The frozen Hamiltonian behind the search direction H − η

Definitions

N electrons occupy M fixed orthonormal spin orbitals, 0 < N < M, at a temperature T > 0, and θ = k_B T. Matrices are Hermitian and of order M. Their scalar product is ⟨X, Y⟩ = Tr(XY), and a number added to a matrix stands for that multiple of the unit matrix. The variable of the minimisation is the pseudo-Hamiltonian η, which fixes the density matrix ρ through

ρ = f(η − μ),   f(z) = 1/(1 + exp(z/θ)),   Tr ρ = N.   (1)

The trace rises strictly from 0 to M as μ runs over the real axis, so the last condition determines μ. If η_n are the eigenvalues of η, the occupations f_n = f(η_n − μ) lie between 0 and 1 for every η, and no constraint on them has to be imposed. Adding a number to η shifts μ by the same number and leaves ρ unchanged. Two pseudo-Hamiltonians that differ by a number are therefore treated as the same.

The free energy is

F = E[ρ] + θ Tr[ρ ln ρ + (1 − ρ) ln(1 − ρ)],
E[ρ] = ⟨h, ρ⟩ + ½⟨ρ − ρ₀, K(ρ − ρ₀)⟩.   (2)

Here h is a fixed one-particle Hamiltonian and ρ₀ a fixed reference matrix. The interaction kernel K is a constant, self-adjoint linear map of matrices with ⟨X, KX⟩ ≥ 0. The Hamiltonian H is defined by dE = ⟨H, dρ⟩, and the residual R is its difference from η:

H = h + K(ρ − ρ₀),   R = H − η.   (3)

The gradient matrix G is defined by dF = ⟨G, dη⟩. Thus ∂F/∂η_mn = G_nm, with an off-diagonal element and its complex conjugate counted as separate variables. The response χ is the linear map defined by dρ = −χ dη at fixed N.

The assumption examined here is that of a frozen Hamiltonian: H does not change when ρ changes, that is, K = 0.

Statements

1. Gradient. In a basis in which η is diagonal, and with f′_n = −f_n(1 − f_n)/θ,

∂F/∂η_mn = H_nm (f_m − f_n)/(η_m − η_n)   for m ≠ n,
∂F/∂η_nn = f′_n [(H_nn − η_n) − Σ_r f′_r (H_rr − η_r)/Σ_r f′_r].   (4)

For η_m = η_n the divided difference is read as f′_n. The direction R = H − η lowers F at every point other than the minimum. Both results hold for every K with ⟨X, KX⟩ ≥ 0.

2. Place of the assumption. It enters when the divided differences are removed from (4) and what remains is taken as the step to the minimum. For K = 0 the matrix η + R is the minimum, from any starting point.

3. First correction. For K ≠ 0 the Newton step for the equation R = 0 is

δη = (1 + Kχ)⁻¹R = (H − η) + KG + (terms of second order in Kχ).   (5)

The first correction is the kernel applied to the gradient. The eigenvalues λ_a of Kχ are real and not negative, and on an eigenvector the correction is −λ_a times the uncorrected step. If λ is the largest eigenvalue, the series in (5) converges for λ < 1, and repeated steps sR with a fixed length s converge near the minimum for 0 < s < 2/(1 + λ).

4. Size in a graphene supercell. The model is a honeycomb lattice of L × L cells, L ≥ 3, with periodic boundary conditions, one orbital per site and one electron per site. Nearest neighbours are joined by a hopping element −t. The interaction energy is (U/2) Σ_i q_i², where q_i is the number of electrons on site i, summed over spin, minus 1. At the minimum μ lies at the Dirac point, and

λ = (U/L²) Σ_k tanh(ε_k/(2θ))/ε_k,   (6)

where ±ε_k are the band energies at the L² wave vectors k of the supercell and a term with ε_k = 0 is read as 1/(2θ). If L is a multiple of 3, the two Dirac points are among these wave vectors and contribute

λ_D = U/(L²θ).   (7)

Take the assumed parameters t = 2.7 eV and U = 2 eV, and T = 300 K. For L = 6 the result is λ = 2.64, of which λ_D = 2.15. On the eigenvector belonging to λ the first correction is then larger than the step it corrects. These and all later numbers are those of the model.

Proof of the gradient

For a smooth function φ the differential of Tr φ(ρ) is Tr[φ′(ρ) dρ]. In the entropy term of (2), φ′(ρ) = ln ρ − ln(1 − ρ), and (1) gives θφ′(ρ) = −(η − μ). Since Tr dρ = 0 at fixed N,

dF = ⟨H − η + μ, dρ⟩ = ⟨R, dρ⟩.   (8)

The Daleckii–Krein formula for the differential of a smooth function of a Hermitian matrix gives, in the eigenbasis of η,

dρ_mn = −w_mn (dη_mn − δ_mn dμ),   w_mn = −(f_m − f_n)/(η_m − η_n),

with w_mn = −f′_n when the two eigenvalues coincide. Every weight w_mn is positive because f decreases strictly. By the mean value theorem none exceeds 1/(4θ), the largest value of −f′, so degenerate levels cause no singularity.

The condition Tr dρ = 0 fixes dμ = Σ_r w_rr dη_rr/Σ_r w_rr. The response is therefore

(χX)_mn = w_mn (X_mn − δ_mn X̄),   X̄ = Σ_r w_rr X_rr/Σ_r w_rr.   (9)

Because Σ_n w_nn (Y_nn − Ȳ) = 0 for any matrix Y,

⟨X, χY⟩ = Σ_mn w_mn (X − X̄)_nm (Y − Ȳ)_mn.   (10)

This form is symmetric in X and Y, and ⟨X, χX⟩ is positive unless X is a multiple of the unit matrix. Inserting dρ = −χ dη in (8) and moving χ to the other factor gives

G = −χR.   (11)

Off the diagonal R_nm = H_nm, and on it R_nn = H_nn − η_n. Written out with (9), equation (11) is (4).

Along dη = R ds the slope is dF/ds = −⟨R, χR⟩. It is negative unless R is a multiple of the unit matrix, and in that case (8) vanishes for every traceless dρ. As E is convex in ρ and the entropy term strictly convex, such a stationary point is the minimum. Apart from the convexity of E, the kernel has entered only through the current value of H, so statement 1 holds for every K with ⟨X, KX⟩ ≥ 0.

Where the assumption enters

The change of H with η is first needed when one asks how far to move. From (3) and dρ = −χ dη,

dR = K dρ − dη = −(1 + Kχ) dη.   (12)

Let η* be the minimum, with its free additive number chosen so that R = 0 there, and put x = η − η*. Then R = −(1 + Kχ)x to first order in x. Since R is itself of first order, χ in (11) may be taken at η*, and integration of dF = ⟨G, dx⟩ gives

F − F* = ½⟨x, (χ + χKχ)x⟩ + O(x³),   (13)

where F* is the minimum value. The Hessian has two parts. The part χ contains the divided differences, and the part χKχ is the interaction energy of the density change −χx. Setting the Hessian times the step equal to −G gives

(χ + χKχ) δη = χR.   (14)

For K = 0 this reads χ δη = χR, with the solution δη = R up to an additive number. Cancelling χ on the two sides is the removal of the divided differences from (4). That removal thus inverts the first part of the Hessian and leaves out the second, and this is where the frozen Hamiltonian is assumed.

For K = 0 the conclusion extends to steps of any size. The new pseudo-Hamiltonian is η + R = h, the Hamiltonian is still h, and the new residual is zero. This proves statement 2.

The first correction

Keep K. Cancelling χ in (14) leaves (1 + Kχ) δη = R. By (12) this is also Newton's equation for R = 0 at an arbitrary η, with χ evaluated there. Expansion in powers of Kχ gives

δη = R − KχR + KχKχR − …,

and by (11) the second term is KG. To first order in R, the step R changes the density matrix by −χR = G and hence, by (3), the Hamiltonian by KG. The first correction is this first-order change of H.

To find its size, regard matrices that differ by a number as equal. By (10), ⟨X, χY⟩ is then a positive definite scalar product. The map Kχ is self-adjoint and not negative in this product, since

⟨X, χKχY⟩ = ⟨χX, KχY⟩.

It therefore has an orthonormal basis of eigenvectors, called modes below, with eigenvalues λ_a ≥ 0. Hence 1 + Kχ is invertible, and the series is a geometric series in −λ_a on each mode. It converges for all modes when λ < 1. If x_a are the components of x in this basis, (13) becomes

F − F* = ½ Σ_a (1 + λ_a) x_a² + O(x³).

The residual has the components R_a = −(1 + λ_a)x_a. To first order in x, one step multiplies x_a by the following factor:

step sR:   1 − s(1 + λ_a),
step R:   −λ_a,
step R + KG:   1 − (1 − λ_a)(1 + λ_a) = λ_a²,
step (1 + Kχ)⁻¹R:   0.   (15)

The first factor lies between −1 and 1 for all modes when 0 < s < 2/(1 + λ). This completes the proof of statement 3.

The uncorrected step overshoots on every mode with λ_a > 0, and it multiplies the excess free energy of that mode by λ_a². One step with the first correction reduces the error by the same factor as two uncorrected steps when λ_a < 1, and enlarges it when λ_a > 1. The slope of F along R + KG is −Σ_a (1 − λ_a)R_a², so on a mode with λ_a > 1 the truncated step points uphill. The slope along the full step (5) is −Σ_a R_a²/(1 + λ_a), which is negative whatever the size of the eigenvalues.

If the direction R is kept and the eigenvalues extend from 0 to λ, the largest factor in modulus is the greater of |1 − s| and |1 − s(1 + λ)|. It is smallest when the two are equal. The best fixed step length and the factor it achieves are then

s₀ = 2/(2 + λ),   c₀ = λ/(2 + λ).   (16)

The staggered mode of graphene

In the model of statement 4 there are 2L² sites, N = 2L², and ρ₀ is half the unit matrix. The kernel turns a density change into the site potential U q_i, the same for both spins. Let σ be the diagonal matrix with σ_i = +1 on sublattice A and σ_i = −1 on sublattice B, and consider the family

η = h + Δσ,

with a real energy Δ. Label the wave vectors by their phases along the two primitive lattice vectors, k = (a, b), where a and b are multiples of 2π/L. For each k and spin, η is a 2 × 2 block η_k with diagonal elements Δ and −Δ and an off-diagonal element of modulus

ε_k = t |1 + exp(ia) + exp(ib)| = t √(3 + 2 cos a + 2 cos b + 2 cos(a − b)).

Its eigenvalues are ±ξ_k, with ξ_k = √(ε_k² + Δ²). As f(ξ) + f(−ξ) = 1, the electron number is correct with μ = 0 for every Δ. The block of the density matrix is

ρ_k = ½ − η_k tanh(ξ_k/(2θ))/(2ξ_k).

Summing its diagonal elements over the two spins and averaging over k gives q_i = −σ_i p(Δ), with

p(Δ) = (Δ/L²) Σ_k tanh(ξ_k/(2θ))/ξ_k.   (17)

It follows that

H = h − Up σ,   R = −(Δ + Up) σ,   Kχσ = Up′ σ,   (18)

where p′ = dp/dΔ and the last relation follows from dH = −Kχ dη. The residual is proportional to σ, so the steps in (15) stay within the family. It vanishes at Δ = 0. The minimum is therefore η* = h, with μ = 0 at the energy where the two bands touch. At that point σ is a mode with the eigenvalue Up′(0), which is the right side of (6).

The free energy of the family gives a second route to the gradient. At μ = 0 the sum of ⟨η, ρ⟩ and the entropy term equals −θ Tr ln(1 + exp(−η/θ)). Also ⟨h, ρ⟩ = ⟨η, ρ⟩ + 2L²Δp, and the interaction energy is L²Up². Hence

F/L² = −(4θ/L²) Σ_k ln[2 cosh(ξ_k/(2θ))] + 2Δp + Up².   (19)

The derivative of the first term is −2p, so dF/dΔ = 2L²p′(Δ + Up). Differentiating ⟨σ, ρ⟩ = −2L²p gives ⟨σ, χσ⟩ = 2L²p′. The derivative of (19) thus equals −⟨R, χσ⟩, as (11) requires.

Proof that the staggered mode has the largest eigenvalue

A mode with λ_a ≠ 0 lies in the range of K and so is a site potential, the same for both spins. The nonzero eigenvalues of Kχ are therefore U times those of the site response matrix C, defined by dq_i = −Σ_j C_ij dv_j for a potential v added to η.

First hold μ at zero instead of fixing N. With real eigenvectors ψ_m of h for one spin, the site response is

C⁰_ij = 2 Σ_mn w_mn ψ_m(i) ψ_m(j) ψ_n(i) ψ_n(j).

Put β = 1/θ and g(τ, z) = exp(−τz)/(1 + exp(−βz)). Direct integration shows that

w_mn = ∫₀^β g(τ, η_m) g(β − τ, η_n) dτ.

The function g obeys g(β − τ, z) = g(τ, −z). Hopping connects opposite sublattices, so σhσ = −h and g(β − τ, h) = σ g(τ, h) σ. The sums over m and n then give

C⁰_ij = 2σ_i σ_j ∫₀^β [g(τ, h)_ij]² dτ.

Thus |C⁰_ij| = σ_i σ_j C⁰_ij. The sum of the moduli in row i is σ_i Σ_j C⁰_ij σ_j, and this equals p′(0) because the staggered potential does not move μ. No eigenvalue of a matrix exceeds its largest row sum of moduli, so p′(0) bounds the spectrum of C⁰.

By (9), fixing N subtracts X̄² Σ_r w_rr from the quadratic form of the response, which cannot raise its largest eigenvalue. The staggered mode attains the bound, and (6) is proved. The rank of K is 2L², less than the dimension of the space of modes. The eigenvalue 0 therefore occurs as well, and (16) applies.

The share of the Dirac points

The sum 1 + exp(ia) + exp(ib) vanishes at the two Dirac points (a, b) = ±(2π/3, −2π/3). They belong to the set of wave vectors when L is a multiple of 3. Each then adds 1/(2θ) to the sum in (6), which gives (7) and completes the proof of statement 4.

The same term can be read from the divided differences. The Dirac points carry eight spin orbitals of zero energy, all half filled, and between any two of them w_mn takes its largest value 1/(4θ). The matrix σ maps this subspace onto itself and σ² = 1, so the subspace adds 8/(4θ) to ⟨σ, χσ⟩ = 2L²p′(0). Its contribution to Up′(0) is again U/(L²θ).

Write λ = λ_D + λ_r, with λ_D = 0 when L is not a multiple of 3. Since tanh is less than 1, the remainder λ_r is bounded by U/L² times the sum of 1/ε_k over the nonzero levels, a bound independent of temperature. At fixed L, therefore, λ grows as 1/θ on cooling if the supercell contains the Dirac points and stays bounded if it does not. In the first case L²θ ≤ U is sufficient for λ > 1.

Size of the correction

With the parameters of statement 4, θ = 25.9 meV. Equations (6), (7) and (16) give the following values. The column λ is the ratio of the first correction to the uncorrected step on the staggered mode.

L     λ_D      λ_r      λ        s₀       c₀
3     8.60     0.313    8.91     0.183    0.817
6     2.15     0.495    2.64     0.431    0.569
9     0.955    0.553    1.51     0.570    0.430
12    0.537    0.581    1.12     0.641    0.359
15    0.344    0.598    0.941    0.680    0.320
5     0        0.612    0.612    0.766    0.234
7     0        0.605    0.605    0.768    0.232

Among the cells that contain the Dirac points, L = 15 is the first for which λ < 1, so that the series (5) and the uncorrected iteration converge. The cells L = 5 and L = 7 have λ < 1, while L = 6 between them has λ > 1, with 81 percent of it from the Dirac points. For L = 6 a fixed step must be shorter than 2/(1 + λ) = 0.549. Every term of (6) decreases with temperature, and for this cell λ falls to 1 at θ = 110 meV, or T = 1280 K.

Cells that contain the Dirac points (L = 3, 6 and 9) are compared in the figure with one that does not (L = 5), through λ from (6) as a function of temperature at t = 2.7 eV and U = 2 eV. On cooling, the first three grow as 1/θ, with the curve for L = 6 approaching its Dirac term λ_D, and above the line λ = 1 the series (5) and the uncorrected iteration no longer converge. For L = 5, λ stays close to 0.61, below that line at every temperature.

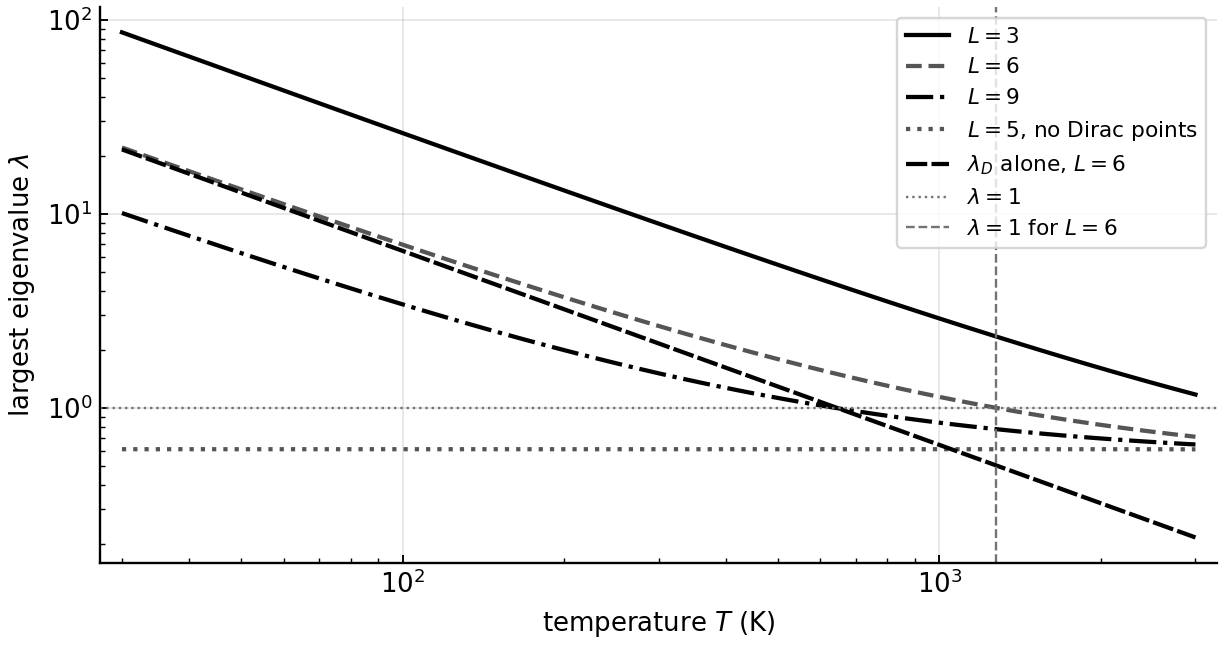

Finite steps follow from (17) and (18) without linearisation. For L = 6 the levels ε_k/t are 3, √7, 2, √3, 1 and 0, with multiplicities 1, 6, 6, 6, 15 and 2. Starting from Δ = 1 meV, one step leads to

step R:   Δ₁ = −Up = −2.64 meV,
step R + KG:   Δ₁ = Δ − (1 − Up′)(Δ + Up) = 6.99 meV,
step (1 + Kχ)⁻¹R:   Δ₁ = Δ − (Δ + Up)/(1 + Up′) = −1.5 × 10⁻⁴ meV.

The first two reproduce the factors −λ and λ² of (15) to better than one percent, and the third leaves less than a thousandth of the initial error. According to (19), the step R multiplies F − F* by 6.98, although F decreases at the start of that step.

The map Δ → −Up(Δ) also fixes the outcome of repeated uncorrected steps. The function p is odd, and it increases because 2L²p′ = ⟨σ, χσ⟩ > 0. By (17) the ratio Up/Δ falls strictly from λ to 0 as |Δ| grows. For λ ≤ 1 each step therefore reduces |Δ|, and the iteration reaches the minimum. For λ > 1 the equation Up(Δ) = Δ has a single positive root Δ_c. From any nonzero start |Δ| then tends monotonically to Δ_c, while the sign of Δ alternates. For L = 6 the root is Δ_c = 0.219 eV, and the iteration tends to a cycle in which the excess electron number of each site alternates between +0.110 and −0.110, whereas it is zero at the minimum.